# Transpiration rate with diffusion along the outlet

## Problem 1. The balance in the outlet channel

A carrier gas passes over a solid, takes up its vapour and leaves through a straight channel of length $L$ and cross-section $A$. Find the equation that governs the vapour concentration in the channel.

**Solution.** I put $x=0$ at the entrance and $x=L$ at the far end, and I count flows as positive towards the far end. My premises are these:

- The state is steady and the composition is uniform over each cross-section, so the model is one-dimensional.
- The temperature $T$ and total pressure $P$ are uniform and the gases are ideal. The total molar concentration $c_t=P/RT$, with $R$ the gas constant, is then constant.
- The vapour is a single species that neither reacts nor deposits inside the channel. It obeys Fick's law with a constant binary diffusion coefficient $D$.
- At every flow considered, the gas at the entrance is saturated at the equilibrium pressure $p_{\mathrm{eq}}$ of the solid, and a sink removes the vapour at the far end.

With $c(x)$ the molar concentration of the vapour and $y=c/c_t$ its mole fraction, the last premise reads

$$c(0)=c_{\mathrm{eq}}=\frac{p_{\mathrm{eq}}}{RT},\qquad c(L)=0. \tag{1}$$

For a molar carrier rate $n_c$ I define $Q=n_c/c_t$. Thus $Q$ is the volume flow of the carrier at the temperature and pressure of the channel.

No vapour is lost along the way, so its molar rate $n$ is the same through every cross-section. It consists of the share $y$ of the total molar flow and the diffusion relative to that flow:

$$n=y\,(n+n_c)-DA\frac{dc}{dx}.$$

Since $y\,n_c=Qc$, this becomes

$$n\,(1-y)=Qc-DA\frac{dc}{dx}. \tag{2}$$

I now add the premise of dilute vapour, $y_{\mathrm{eq}}=p_{\mathrm{eq}}/P\ll1$, and replace $1-y$ by 1:

$$n=Qc-DA\frac{dc}{dx}. \tag{3}$$

In Problem 5 I bound the error of this replacement.

## Problem 2. The profile and the rate

Solve (3) with the conditions (1) for $Q>0$. Find the share of the rate that diffusion carries at each position.

**Solution.** I introduce the Péclet number

$$\mathrm{Pe}=\frac{QL}{DA},$$

which is the carrier flow measured in units of the diffusive conductance $DA/L$. The constant $n/Q$ is a particular solution of (3), and the homogeneous equation has the solution $e^{\mathrm{Pe}\,x/L}$. Hence

$$c(x)=\frac nQ+B\,e^{\mathrm{Pe}\,x/L}.$$

The condition at the far end gives $B=-(n/Q)\,e^{-\mathrm{Pe}}$. The condition at the entrance then reads $c_{\mathrm{eq}}=(n/Q)(1-e^{-\mathrm{Pe}})$, which fixes the rate:

$$\boxed{\,n=\frac{p_{\mathrm{eq}}}{RT}\,\frac{Q}{1-\exp\!\left(-\dfrac{QL}{DA}\right)}\,} \tag{4}$$

The profile is

$$c(x)=c_{\mathrm{eq}}\,\frac{1-e^{-\mathrm{Pe}\,(1-x/L)}}{1-e^{-\mathrm{Pe}}}, \tag{5}$$

and it falls monotonically from $c_{\mathrm{eq}}$ to zero. Differentiating it and dividing by (4), I obtain the diffusive share

$$-\frac{DA}{n}\frac{dc}{dx}=e^{-\mathrm{Pe}\,(1-x/L)}. \tag{6}$$

At the far end, where $c=0$, diffusion carries the whole rate. Upstream its share decays over the length $L/\mathrm{Pe}=DA/Q$ and reaches $e^{-\mathrm{Pe}}$ at the entrance. The denominator of (4) is therefore the share of the rate that enters the channel by convection.

## Problem 3. The two limits and the range between them

Find the rate at zero flow and at high flow. Decide whether the sum of the two limiting rates reproduces (4).

**Solution.** I write (4) as

$$n=n_D\,f(\mathrm{Pe}),\qquad n_D=\frac{DA\,p_{\mathrm{eq}}}{RTL},\qquad f(\mathrm{Pe})=\frac{\mathrm{Pe}}{1-e^{-\mathrm{Pe}}}. \tag{7}$$

Expansion at small $\mathrm{Pe}$ gives

$$f=1+\frac{\mathrm{Pe}}{2}+\frac{\mathrm{Pe}^2}{12}+\dots$$

So $n\to n_D$ as $Q\to0$, and (5) tends to the straight line $c_{\mathrm{eq}}(1-x/L)$. The solid keeps losing mass by diffusion when the carrier is at rest.

At large $\mathrm{Pe}$ the denominator of (4) tends to 1, so $n/n_Q\to1$, where

$$n_Q=\frac{Q\,p_{\mathrm{eq}}}{RT}=n_D\,\mathrm{Pe}$$

is the rate of a saturated stream without diffusion.

For the range between the limits I use $f=\mathrm{Pe}+\mathrm{Pe}/(e^{\mathrm{Pe}}-1)$. Because $e^{\mathrm{Pe}}-1>\mathrm{Pe}$, I have $f<1+\mathrm{Pe}$. Because $1-e^{-\mathrm{Pe}}$ is smaller than both 1 and $\mathrm{Pe}$, $f$ exceeds both $\mathrm{Pe}$ and 1. For $Q>0$ this gives

$$\max(n_D,n_Q)<n<n_D+n_Q.$$

The sum overestimates the rate by the factor $r=(1+\mathrm{Pe})/f$, which tends to 1 in both limits. Its derivative is

$$\frac{dr}{d\mathrm{Pe}}=\frac{e^{-\mathrm{Pe}}}{\mathrm{Pe}^2}\left(1+\mathrm{Pe}+\mathrm{Pe}^2-e^{\mathrm{Pe}}\right).$$

The bracket changes sign at a Péclet number of 1.79, where $r$ has its maximum of 1.30. The two rates do not add because the flow flattens the profile at the entrance: by (6), the diffusive rate there is $n_D\,\mathrm{Pe}/(e^{\mathrm{Pe}}-1)$, which is less than $n_D$.

To show the bounds $\max(n_D,n_Q)<n<n_D+n_Q$, I plot them with the full rate (7) against $\mathrm{Pe}$, all in units of $n_D$ and on logarithmic axes. The rate stays between them as it passes from the diffusive plateau $n_D$ to the rate $n_Q$ of the saturated stream. Its vertical distance from the sum measures $r$ and is largest at the marked Péclet number of 1.79, where the sum is too high by the factor 1.30.

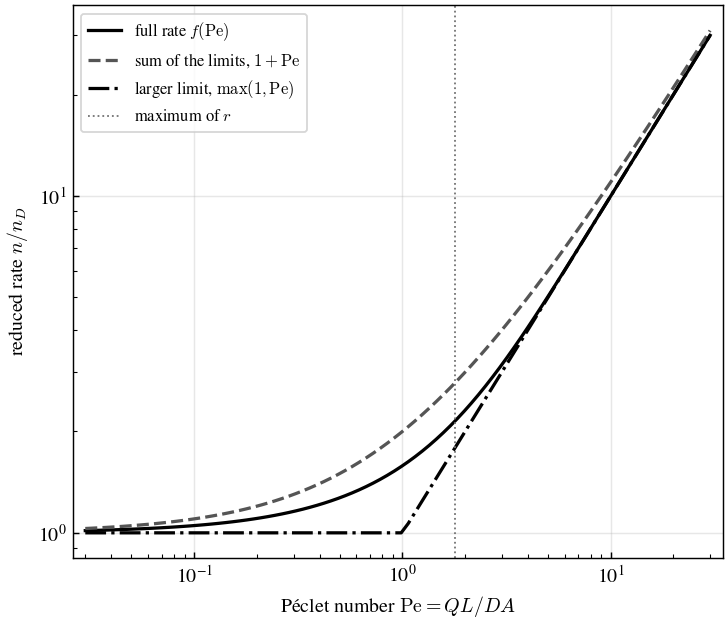

## Problem 4. From rates to the vapour pressure

Define the apparent pressure $p_{\mathrm{app}}=nRT/Q$, which interprets the whole rate as a saturated stream. Find the flow that keeps its relative error within a tolerance $\varepsilon$. Then recover both $p_{\mathrm{eq}}$ and $D$ from two runs at the flows $Q$ and $2Q$.

**Solution.** From (4),

$$\frac{p_{\mathrm{app}}}{p_{\mathrm{eq}}}-1=\frac{1}{e^{\mathrm{Pe}}-1}. \tag{8}$$

The apparent pressure is too high, and its excess falls as the flow rises. The excess is at most $\varepsilon$ when $e^{\mathrm{Pe}}\ge1+1/\varepsilon$, that is, when

$$Q\ge Q_{\min}=\frac{DA}{L}\ln\!\left(1+\frac1\varepsilon\right). \tag{9}$$

For the two runs I keep the channel, $T$ and $P$ fixed. I call the rates $n_1$ and $n_2$ and put $u=e^{-QL/DA}$, so that the exponential in the second run is $u^2$. The vapour pressure cancels in the ratio:

$$\frac{n_2}{n_1}=\frac{2\,(1-u)}{1-u^2}=\frac{2}{1+u}.$$

Since $0<u<1$, readings consistent with the model must satisfy $1<n_2/n_1<2$. Solving for $u$ and returning to (4), I find

$$u=\frac{2n_1}{n_2}-1,\qquad D=\frac{QL}{A\ln(1/u)},\qquad p_{\mathrm{eq}}=\frac{n_1RT}{Q}\,(1-u). \tag{10}$$

## Problem 5. The error of the dilute premise

Keep the factor $1-y$ in (2), call the resulting rate $n^*$, and bound its ratio to the rate $n$ of (4).

**Solution.** Moving the term $n^*y=(n^*/c_t)\,c$ to the right side of (2) gives

$$n^*=\left(Q+\frac{n^*}{c_t}\right)c-DA\frac{dc}{dx}.$$

This is (3) with $Q$ replaced by the total volume flow $Q+n^*/c_t$, which is also independent of $x$. The solution of Problem 2 therefore carries over. With $\nu=n^*/n_D$, the replacement adds $y_{\mathrm{eq}}\nu$ to the Péclet number, and (7) becomes the implicit equation

$$\nu=f(\mathrm{Pe}+y_{\mathrm{eq}}\,\nu). \tag{11}$$

Here $\mathrm{Pe}$ is still formed from the carrier flow. The profile keeps the shape (5), so $0<y<y_{\mathrm{eq}}$ inside the channel.

To obtain a bound I multiply (2) and (3) by $e^{-\mathrm{Pe}\,x/L}$. Each right side becomes the derivative of $-DA\,c\,e^{-\mathrm{Pe}\,x/L}$, whose integral over the channel is $DA\,c_{\mathrm{eq}}$ by (1). Therefore

$$n^*\int_0^L(1-y)\,e^{-\mathrm{Pe}\,x/L}\,dx=DA\,c_{\mathrm{eq}}=n\int_0^L e^{-\mathrm{Pe}\,x/L}\,dx.$$

The ratio $n/n^*$ is thus a weighted mean of $1-y$, and it lies between $1-y_{\mathrm{eq}}$ and 1:

$$n<n^*<\frac{n}{1-y_{\mathrm{eq}}}. \tag{12}$$

At any carrier flow, (4) falls short of $n^*$ by less than the fraction $y_{\mathrm{eq}}$ of $n^*$.

## Problem 6. Hafnium tetrachloride vapour in nitrogen

A model solid source supplies hafnium tetrachloride in nitrogen for the deposition of a gate oxide. It is held at 450 K and 100000 Pa, and its outlet is a tube of length 4 cm and inner diameter 4 mm. I assume that the vapour consists of $\mathrm{HfCl_4}$ molecules, with an assumed equilibrium pressure of 100 Pa and an assumed diffusion coefficient of 0.15 cm²/s. The results are those of this model. The atomic masses are 178.49 amu for Hf and 35.45 amu for Cl, and each run lasts $t$ = 86400 s.

(a) Find the rate, the mass loss and the apparent pressure at carrier flows of 0, 1, 5, 15 and 50 mm³/s.

(b) Find the smallest flow for a tolerance $\varepsilon$ = 0.01, and check the dilute premise.

(c) Treat $p_{\mathrm{eq}}$ and $D$ as unknown, and recover them from made-up mass losses of 5.7 mg at 5 mm³/s and 8.4 mg at twice that flow.

**Solution.** (a) The cross-section is 12.6 mm², and the diffusive conductance $DA/L$ is 4.71 mm³/s. The saturated concentration is 0.0267 mol/m³ and the molar mass $M$ is 320.3 g/mol. I take the rate from (7) and the mass loss from $\Delta m=Mnt$.

| $Q$ (mm³/s) | $\mathrm{Pe}$ | $n$ (mol/s) | $\Delta m$ (mg) | $p_{\mathrm{app}}$ (Pa) |
|---|---|---|---|---|
| 0 | 0 | 1.26 × 10⁻¹⁰ | 3.49 | undefined |
| 1 | 0.212 | 1.40 × 10⁻¹⁰ | 3.87 | 523 |
| 5 | 1.06 | 2.04 × 10⁻¹⁰ | 5.66 | 153 |
| 15 | 3.18 | 4.18 × 10⁻¹⁰ | 11.6 | 104 |
| 50 | 10.6 | 1.34 × 10⁻⁹ | 37.0 | 100 |

At the lowest nonzero flow, diffusion carries 80.9 % of the vapour through the entrance, and the apparent pressure is 5.23 times the equilibrium pressure.

(b) By (9) the Péclet number must be at least 4.62, so $Q_{\min}$ is 21.7 mm³/s. The highest flow in the table meets this condition and the lower ones do not. Both $Q_{\min}$ and the loss at rest $n_D$ are proportional to $A/L$, so halving the diameter divides each by 4.

The saturated mole fraction is 0.0010. By (12), $n^*$ exceeds each tabulated rate by less than 0.1001 %. Solving (11) at 5 mm³/s gives an excess of 0.067 %.

(c) The runs have equal duration, so $n_2/n_1$ is the ratio of the mass losses, 1.47. It lies between 1 and 2, as Problem 4 requires. The apparent pressures of the two runs are 154 Pa and 114 Pa. From (10) I obtain $u$ = 0.357, a diffusion coefficient of 0.155 cm²/s and an equilibrium pressure of 99.1 Pa. This pressure is below both apparent values, and inserted in (4) together with the recovered $D$ it reproduces both mass losses.